# Bulk–edge correspondence in the Harper model

## Model and conventions

Spinless, noninteracting electrons of charge $-e$ ($e>0$) hop on a square lattice of unit spacing, with sites $(x,y)=(m,n)$. The field is $-B\hat z$ with $B>0$, and the vector potential is $(0,-Bx,0)$. The flux per plaquette, in units of $h/e$, is $\phi=p/q$, with $p,q$ coprime, $0<p<q$ and $q\ge3$. The hopping energy is 1 along $x$ and $\lambda>0$ along $y$; the isotropic lattice has $\lambda=1$.

Take $y$ periodic with $L_y$ sites. A state $e^{ikn}\psi_m$ obeys the Harper equation

$$-\psi_{m+1}-\psi_{m-1}+V_m\psi_m=E\psi_m,\qquad V_m=-2\lambda\cos(k-2\pi\phi m).\tag{1}$$

The cylinder has walls $\psi_0=\psi_{Nq}=0$, with $N$ and $L_y$ large. The Hall conductance is defined by $j_x=\sigma_{xy}\mathcal E_y$. An electric field $\mathcal E_y$ enters through the vector potential and drives $k$ at the rate

$$\dot k=-e\mathcal E_y/\hbar.\tag{2}$$

**Bulk bands.** Put $\psi_{m+q}=e^{iK}\psi_m$. Then (1) is the eigenproblem of a $q\times q$ matrix $\mathcal H(K,k)$, periodic in both arguments, with eigenvalues $E_1\le\dots\le E_q$ and normalised eigenvectors $u_j=(\psi_1,\dots,\psi_q)$. The Chern number of an isolated band is

$$C_j=\frac1{2\pi}\int\Omega_j\,dK\,dk,\qquad \Omega_j=\partial_KA_k-\partial_kA_K,\qquad A=-i\,u_j^\dagger\nabla u_j.\tag{3}$$

**Gaps.** Gap $r$ lies between bands $r$ and $r+1$. By van Mouche's gap theorem it is open for every $\lambda>0$, except for $r=q/2$ with $q$ even. That gap is excluded. The temperature is zero and the Fermi energy $E_F$ lies in gap $r$.

Define integers $s_r,t_r$ by

$$r=qs_r+pt_r,\qquad |t_r|\le q/2.\tag{4}$$

Since $p$ and $q$ are coprime, $t_r$ is fixed modulo $q$. The case $|t_r|=q/2$ needs $q$ even and $p$ odd, and then $r=q/2$. For the admitted gaps, therefore, $t_r$ is unique and $0<|t_r|<q/2$.

## Edge energies and their winding number

Equation (1) propagates across one magnetic cell as

$$\begin{pmatrix}\psi_{q+1}\\ \psi_q\end{pmatrix}=M\begin{pmatrix}\psi_1\\ \psi_0\end{pmatrix},\qquad M=T_q\cdots T_1,\qquad T_m=\begin{pmatrix}V_m-E&-1\\1&0\end{pmatrix}.$$

Here $\det M=1$, and $\Delta=\operatorname{tr}M$ is a polynomial of degree $q$ in $E$. The eigenvalues $\rho$ of $M$ obey $\rho^2-\Delta\rho+1=0$. The bands are given by $\Delta=2\cos K$.

The walls require $(M^N)_{21}=0$. By the Cayley–Hamilton theorem,

$$(M^N)_{21}=M_{21}\,U_{N-1}(\Delta/2),$$

with $U_{N-1}$ the Chebyshev polynomial of the second kind. Its zeros have $|\Delta|<2$ and lie in the bands. Every level in a gap is thus a zero of $M_{21}$.

The recursion gives $M_{21}=\det(D-E)$, where $D$ is the Hamiltonian of the sites $1,\dots,q-1$. Call its eigenvalues $\mu_1(k)<\dots<\mu_{q-1}(k)$; these are the **edge energies**. As $D$ is a principal submatrix of $\mathcal H$ for every $K$, Cauchy interlacing gives

$$\max_KE_r(K,k)\le\mu_r(k)\le\min_KE_{r+1}(K,k).$$

At each $k$, each gap of the chain at that $k$, end points included, holds one edge energy. Its state obeys $\psi_{m+q}=\rho_r\psi_m$ with real $\rho_r=M_{11}(\mu_r)$. Put $\gamma_r=\ln|\rho_r|$.

- For $\gamma_r<0$ the state is bound to the left edge.
- For $\gamma_r>0$ it is bound to the right edge.
- For $\gamma_r=0$ it is a Bloch state at a band edge, with $K=0$ or $\pi$.

**Riemann surface.** With $w=2\rho-\Delta$, the equation for $\rho$ becomes

$$w^2=\Delta(E,k)^2-4.$$

This is a two-sheeted cover of the $E$ sphere, branched at the $2q$ band edges. At a $k$ where no bands touch, these are distinct. The Riemann–Hurwitz formula then gives the Euler characteristic $4-2q$, so the genus is $q-1$.

One sheet has $|\rho|<1$ and the other $|\rho|>1$. The two copies of gap $r$ join at the band edges into a loop. As $k$ advances by $2\pi$, the point $(\mu_r,\rho_r)$ travels a closed path on this loop. Orient the loop downward in energy on the sheet $|\rho|<1$. The winding number is then

$$I_r=\frac1{2\pi}\oint d\arg\zeta_r,\qquad \zeta_r(k)=E_F-\mu_r+i\gamma_r.\tag{5}$$

The function $\zeta_r$ has no zero, because $\gamma_r=0$ puts $\mu_r$ on a band edge. Set $I_0=I_q=0$.

A winding number equals the signed number of crossings of any half-axis. Take the crossings transversal; a small periodic change of the $V_m(k)$ achieves this and alters no integer. The four half-axes give two rules, with a prime for $d/dk$.

- **Rule A.** $I_r$ is the net number of left-edge levels that descend through $E_F$ as $k$ advances by $2\pi$. It is also the net number of right-edge levels that rise through $E_F$.
- **Rule B.** $I_r=\sum\operatorname{sgn}\gamma_r'$ over the points where $\mu_r$ touches band $r$. Also $I_r=-\sum\operatorname{sgn}\gamma_r'$ over the points where it touches band $r+1$.

**Result to be derived** (Hatsugai's correspondence):

$$\sigma_{xy}=I_r\frac{e^2}{h},\qquad C_r=I_r-I_{r-1},\qquad I_r=t_r.\tag{6}$$

The middle relation requires both gaps next to band $r$ to be open. Reversing the field replaces $k$ by $-k$ in (1) and reverses $\sigma_{xy}$, $C_r$ and $I_r$. For either orientation $|I_r|=|t_r|$.

## Route 1: the transfer matrix and the zeros of the Bloch function

### Hall conductance from flux threading

Thread flux slowly through the cylinder so that $k$ grows by $2\pi/L_y$. This takes one flux quantum. Each allowed $k$ moves to the next one, and the spectrum returns to itself.

The levels carry their occupations along. By Rule A, a net $I_r$ empty levels sink below $E_F$ at the left edge, and a net $I_r$ filled levels rise above it at the right edge. The bulk bands keep their filling. So $I_r$ electrons have passed from left to right.

The number current is $I_rL_y\dot k/2\pi$. Multiply by $-e$, divide by $L_y$ and use (2):

$$j_x=-eI_r\frac{\dot k}{2\pi}=I_r\frac{e^2}{h}\,\mathcal E_y.$$

### Chern number from vortices

Fix the phase of $u_r$ by taking $\psi_0=e^{-iK}\psi_q$ real and positive. This gauge is smooth and periodic except where $\psi_0=0$.

At such a point $\psi_q=0$ too, so $M_{21}=0$ and $e^{iK}=M_{11}$ is real. By interlacing, the energy is $\mu_r$ or $\mu_{r-1}$. The singular points are therefore the points where an edge energy touches band $r$.

Near one of them $\psi_1\ne0$, since two adjacent zeros would make $\psi$ vanish. The gauge $\psi_1>0$ is smooth there; call its connection $A^{\rm s}$. With $f=\psi_0/\psi_1$, the two gauges differ by the factor $e^{-i\arg f}$, so

$$A=A^{\rm s}-\nabla\arg f.$$

Apply Stokes' theorem to the torus with small discs around the singular points removed. The discs are then shrunk:

$$C_r=\sum_{\rm points}\frac1{2\pi}\oint d\arg f,$$

with each circle taken counterclockwise in the $(K,k)$ plane.

The first row of the Bloch condition reads $M_{11}+M_{12}f=e^{iK}$, so

$$f=\frac{e^{iK}-M_{11}(E_r(K,k),k)}{M_{12}}.$$

Expand about a point where $\mu_j$ touches the band, with $e^{iK}=\rho_j=\pm1$. Three facts enter.

1. $M_{12}\neq0$. Otherwise $M$ would be plus or minus the identity, and $\partial_E\Delta=\pm\partial_E\det M=0$. The band edge would be a double root, which means a closed gap.
2. $\partial_KE_r=-2\sin K/\partial_E\Delta=0$.
3. $\partial_kE_r=\mu_j'$, because $\mu_j$ touches the band edge without crossing it. The derivative of $M_{11}$ along the band edge is then $\rho_j'=\rho_j\gamma_j'$.

To first order,

$$f=\frac{\rho_j}{M_{12}}\left(i\,\delta K-\gamma_j'\,\delta k\right).\tag{7}$$

The Jacobian of $(\operatorname{Re}f,\operatorname{Im}f)$ with respect to $(K,k)$ is $\gamma_j'/M_{12}^2$. The point therefore contributes $\operatorname{sgn}\gamma_j'$. By Rule B, the touchings by $\mu_r$ add up to $I_r$, and those by $\mu_{r-1}$ add up to $-I_{r-1}$. Hence $C_r=I_r-I_{r-1}$.

### The winding number at weak modulation

The gap stays open as $\lambda$ is lowered. With $E_F$ kept inside it, $\zeta_r$ deforms without vanishing, and $I_r$ is constant. Evaluate it for $\lambda\to0$.

At $\lambda=0$ the chain has plane waves $e^{i\kappa m}$ with energy $\epsilon(\kappa)=-2\cos\kappa$. Gap $r$ opens at the degenerate pair $\pm\kappa$, with $\kappa=\pi r/q$.

Each action of $V_m$ changes the wave number by $\pm2\pi\phi$, with amplitude $-\lambda e^{\mp ik}$. A net number $t$ of upward steps connects $-\kappa$ to $\kappa$ if

$$2\pi\phi\,t\equiv2\pi r/q\pmod{2\pi},\qquad\text{that is,}\qquad pt\equiv r\pmod q.$$

The lowest order belongs to the smallest $|t|$, which is $t=t_r$. Degenerate perturbation theory gives the coupling $ge^{-itk}$, with

$$g=(-\lambda)^{|t|}\prod_{l=1}^{|t|-1}\frac1{\epsilon(\kappa)-\epsilon(-\kappa+2\pi\phi\,l\operatorname{sgn}t)}.$$

No intermediate wave number equals $\pm\kappa$ modulo $2\pi$, so $g$ is real, finite and nonzero. The diagonal shifts of the two waves are equal, because (1) is real. They are independent of $k$ below order $\lambda^q$. Put $E_F$ at the shifted gap centre.

Write $\psi_m=a\,e^{i\kappa m}+b\,e^{-i\kappa m}$ with slowly varying $a,b$, and set $v=2\sin\kappa>0$. To leading order,

$$(E-E_F)\,a=-iv\,\partial_ma+ge^{-itk}b,\qquad (E-E_F)\,b=iv\,\partial_mb+ge^{itk}a.$$

The wall $\psi_0=0$ requires $b=-a$, and the edge state has $a\propto e^{\gamma_rm/q}$. The real and imaginary parts of either equation give

$$\mu_r-E_F=-g\cos tk,\qquad \gamma_r=\frac{qg}{v}\sin tk.\tag{8}$$

Thus $\zeta_r=g\,[\cos tk+i(q/v)\sin tk]$. This ellipse is run through $t$ times for either sign of $g$. So $I_r=t_r$, which completes (6).

## Route 2: linear response and the counting of electrons

This route reads $I_r$ as the level count of Rule A and makes no use of the phase of the Bloch function at band edges.

### Hall conductance from the bulk response

Treat each $k$ as a one-dimensional chain with a slowly varying parameter. To first order in $\dot k$, adiabatic perturbation theory replaces $u_j$ by

$$|u_j\rangle+i\hbar\dot k\sum_{l\ne j}\frac{|u_l\rangle\langle u_l|\partial_ku_j\rangle}{E_l-E_j}.$$

The velocity operator, in magnetic cells per unit time, is $\partial_K\mathcal H/\hbar$. For $l\neq j$,

$$\langle u_j|\partial_K\mathcal H|u_l\rangle=(E_j-E_l)\langle\partial_Ku_j|u_l\rangle.$$

The mean velocity is therefore

$$\frac1\hbar\partial_KE_j-i\dot k\left(\langle\partial_Ku_j|\partial_ku_j\rangle-\text{c.c.}\right)=\frac1\hbar\partial_KE_j+\dot k\,\Omega_j.$$

The first term integrates to zero over $K$. In the sum over filled bands, terms that connect two filled bands cancel in pairs. The rest depends on the projector $P_{\rm b}(K,k)$ onto the filled bands:

$$\Omega_{\le r}=\sum_{j\le r}\Omega_j=-i\operatorname{tr}P_{\rm b}[\partial_KP_{\rm b},\partial_kP_{\rm b}],\qquad \Sigma_r=\frac1{2\pi}\int\Omega_{\le r}\,dK\,dk.$$

One chain carries the number current $\dot k\int\Omega_{\le r}\,dK/2\pi$. There is one chain per unit length along $y$. Average over $k$ and use (2):

$$j_x=-e\frac{\dot k}{2\pi}\Sigma_r,\qquad \sigma_{xy}=\Sigma_r\frac{e^2}{h}.\tag{9}$$

### Edge count from the periodicity of the charge

Let $P(k)$ project onto the levels of the open chain below $E_F$. Let $\Theta$ project onto the sites to the left of a cell boundary near the middle. The number of electrons on the left,

$$n_L(k)=\operatorname{Tr}\Theta P(k),$$

is periodic in $k$. It changes by jumps and by a smooth drift, and the two must cancel over a period.

**Jumps.** A left-edge level that descends through $E_F$ adds 1 to $n_L$, and one that rises removes 1. A right-edge level contributes nothing as $N\to\infty$. By Rule A the jumps add up to $I_r$.

**Drift.** From $P^2=P$ follow $P'=PP'+P'P$ and $PP'P=0$. Hence $P'=[[P',P],P]$. The cyclic property of the trace gives

$$n_L'=\operatorname{Tr}\big([P',P]\,[P,\Theta]\big).$$

The matrix elements of $[P,\Theta]$ connect sites on opposite sides of the cut. Since $E_F$ lies in a bulk gap, the Combes–Thomas estimate applies: the elements of $P$ decay exponentially with distance, and far from the walls they approach those of $P_{\rm b}$. For $N\to\infty$ the trace can be evaluated in the bulk.

Label the cells by $X$. Then

$$[P,\Theta]_{XX'}=P_{XX'}\,(\Theta_{X'}-\Theta_X).$$

The bulk operators depend on $X-X'$ alone. At fixed $X-X'$, the sum of $\Theta_{X'}-\Theta_X$ over all translations equals $X-X'$. In the Bloch representation, multiplication by $X-X'$ is $i\partial_K$. So

$$n_L'=i\int\frac{dK}{2\pi}\operatorname{tr}\big([\partial_kP_{\rm b},P_{\rm b}]\,\partial_KP_{\rm b}\big)=-\int\frac{dK}{2\pi}\,\Omega_{\le r}.\tag{10}$$

The drift over one period is $-\Sigma_r$. Periodicity of $n_L$ now gives

$$I_r=\Sigma_r.\tag{11}$$

With (9), this is $\sigma_{xy}=I_re^2/h$. Subtracting (11) for adjacent gaps gives $C_r=I_r-I_{r-1}$. The end values agree too: $P_{\rm b}$ is zero for $r=0$ and the identity for $r=q$, so $\Sigma_0=\Sigma_q=0$.

### The transported charge at strong modulation

While the gap is open, $\Sigma_r$ is continuous in $\lambda$, and by (11) it is an integer. Evaluate it for $\lambda\to\infty$, where the hopping along $x$ is the perturbation.

The unperturbed states sit on single sites, with energies $-2\lambda\cos\theta_m$ and $\theta_m=k-2\pi\phi m$. The $q$ angles of one cell are equally spaced around the circle. The $r$ filled sites are those with $|\theta_m|<\pi r/q$ modulo $2\pi$.

Increase $k$. When $\theta_m$ reaches $\pi r/q$, site $m$ is about to rise out of the filled set. At the same $k$, the sites $m+d$ with $\theta_{m+d}\equiv-\pi r/q$ are about to enter it. Since $\theta_{m+d}=\theta_m-2\pi\phi d$, these have

$$pd\equiv r\pmod q.$$

The nearest such site has $d=t_r$. It is coupled to $m$ through the sites in between, with amplitude

$$-\prod_{l\ \text{between}}\frac1{V_l-V_m}\ \propto\ \lambda^{1-|t_r|}.$$

None of these sites is degenerate with $m$, so the amplitude is finite and nonzero. The nearest partner on the other side is $q-|t_r|$ sites away. Its coupling is smaller by a factor of order $\lambda^{-(q-2|t_r|)}$, which tends to zero because $|t_r|<q/2$.

The degenerate sites thus separate into pairs $(m,m+t_r)$, each with an avoided crossing. The lower state of a pair carries its electron from $m$ to $m+t_r$.

In one period every $\theta_m$ passes $\pi r/q$ once, so every site hands on one electron over the distance $t_r$. A given cut is spanned by $|t_r|$ of these moves, directed to the right for $t_r>0$ and to the left for $t_r<0$. The drift of $n_L$ is $-t_r$. By (10), $\Sigma_r=t_r$, and by (11), $I_r=t_r$. This completes (6) a second time.

## Flux 1/3

For $p=1$, $q=3$, multiplying the three matrices $T_m$ gives

$$\Delta=-E^3+3(1+\lambda^2)E-2\lambda^3\cos3k,\qquad M_{21}=(V_1-E)(V_2-E)-1.$$

The surface has genus 2. The bulk spectrum is the set where $|E^3-3(1+\lambda^2)E|\le2(1+\lambda^3)$. The extrema of the cubic have modulus $2(1+\lambda^2)^{3/2}$, and

$$(1+\lambda^2)^3-(1+\lambda^3)^2=\lambda^2(3-2\lambda+3\lambda^2)>0.$$

Both gaps are therefore open for every $\lambda>0$, which proves the gap theorem for this flux. At $\lambda=1$ they are $-2<E<1-\sqrt3$ and $\sqrt3-1<E<2$.

At a zero of $M_{21}$ one has $\rho_r=\mu_r-V_1$. With the upper sign for $r=1$,

$$\mu_{1,2}=\lambda\cos k\mp\sqrt{1+3\lambda^2\sin^2k},\qquad \gamma_{1,2}=\mp\operatorname{arsinh}(\sqrt3\,\lambda\sin k).$$

For small $\lambda$ these reduce to (8), with $g=-\lambda$, $v=\sqrt3$ and $t=\pm1$.

Now set $\lambda=1$. On $0<k<\pi$, the level $\mu_1$ lies on the left edge and passes from 0 to $-2$, so $I_1=1$. On the same interval $\mu_2$ lies on the right edge and passes from 2 to 0, so $I_2=-1$. Equation (4) agrees: $1=3\cdot0+1$ and $2=3\cdot1-1$.

The edge energy $\mu_1(k)$ sweeps down across gap 1 and back once per period, touching band 2 at $k=0$ and band 1 at $k=\pi$. The figure shows it for $\phi=1/3$ and $\lambda=1$, between the band edges $\max_KE_1(K,k)$ and $\min_KE_2(K,k)$. The level descends on the left edge and rises on the right edge, so that it goes once around the loop of gap 1, as $I_1=1$ requires.

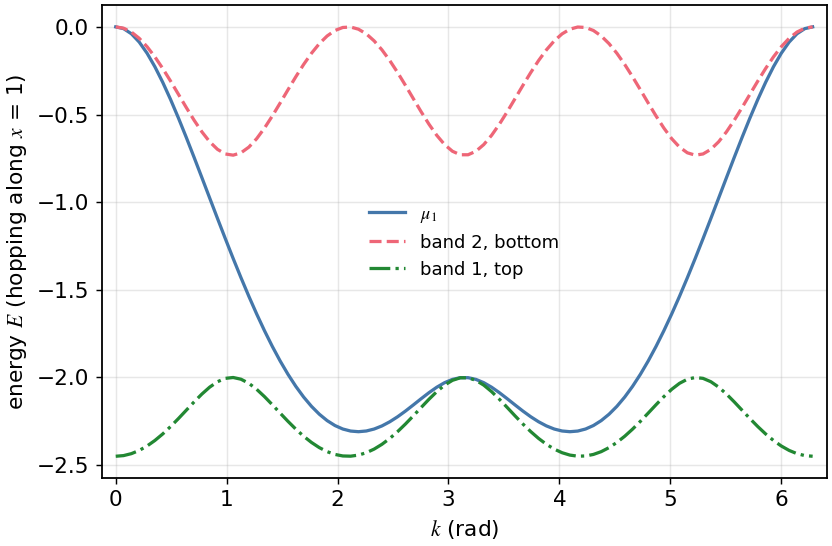

For $E_F=$ −1, the left-edge level crosses the Fermi energy at $k=$ 0.861, with slope $\mu_1'=$ −1.66. Its amplitude decays over $3/|\gamma_1|=$ 2.76 lattice spacings.

The vortices of Route 1 lie where $\sin k=0$:

| Band | Touching level | $(K,k)$ | Energy | $\operatorname{sgn}\gamma'$ |
|---|---|---|---|---|
| 1 | $\mu_1$ | $(\pi,\pi)$ | $-2$ | $+1$ |
| 2 | $\mu_1$ | $(\pi,0)$ | $0$ | $-1$ |
| 2 | $\mu_2$ | $(0,\pi)$ | $0$ | $-1$ |
| 3 | $\mu_2$ | $(0,0)$ | $2$ | $+1$ |

They give $(C_1,C_2,C_3)=(1,-2,1)$. Numerical integration of (3) gives 1.000, -2.000 and 1.000.

In Route 2, with one band filled, each exchange moves an electron one site to the right. With two bands filled, each exchange moves the empty site one step to the right, and so an electron one step to the left. Both routes give $\sigma_{xy}=e^2/h$ in gap 1 and $\sigma_{xy}=-e^2/h$ in gap 2.

## What each route assumes

**Both routes** take noninteracting spinless electrons at zero temperature, a rational flux, translation invariance along $y$, and a Fermi energy in an open bulk gap. The cylinder is wide enough to separate the edges, and the drive is adiabatic. Both use the gap theorem to obtain the value $t_r$.

**Route 1** assumes:

- Nearest-neighbour hopping along $x$. This makes the transfer matrix $2\times2$ and the surface two-sheeted.
- Hard walls at $m=0$ and $m=Nq$. These make the edge energies coincide with the energies at which the Bloch function has a node at $m=0$.
- Edge levels that keep their occupations during flux threading. The conductance is obtained from the charge passed between the edges, with no bulk response formula.
- Transversal touching points, so that (7) describes simple vortices.
- A gap that stays open from the given $\lambda$ down to $\lambda\to0$.

**Route 2** assumes:

- First-order response of the filled bulk bands to $\mathcal E_y$.
- Exponential decay of the Fermi projector, which follows from short-range hopping and the gap.
- Nearest-neighbour hopping along $x$, for the value $t_r$ at strong modulation.
- A gap that stays open from the given $\lambda$ up to $\lambda\to\infty$.

The balance of jumps and drift in Route 2 does not use the form of the walls. The net number of left-edge levels descending through $E_F$ is therefore $t_r$ for any termination that alters the chain on finitely many sites at its ends and is smooth and periodic in $k$. The hard walls serve to identify that number with the winding of a zero of $M_{21}$ on the Riemann surface.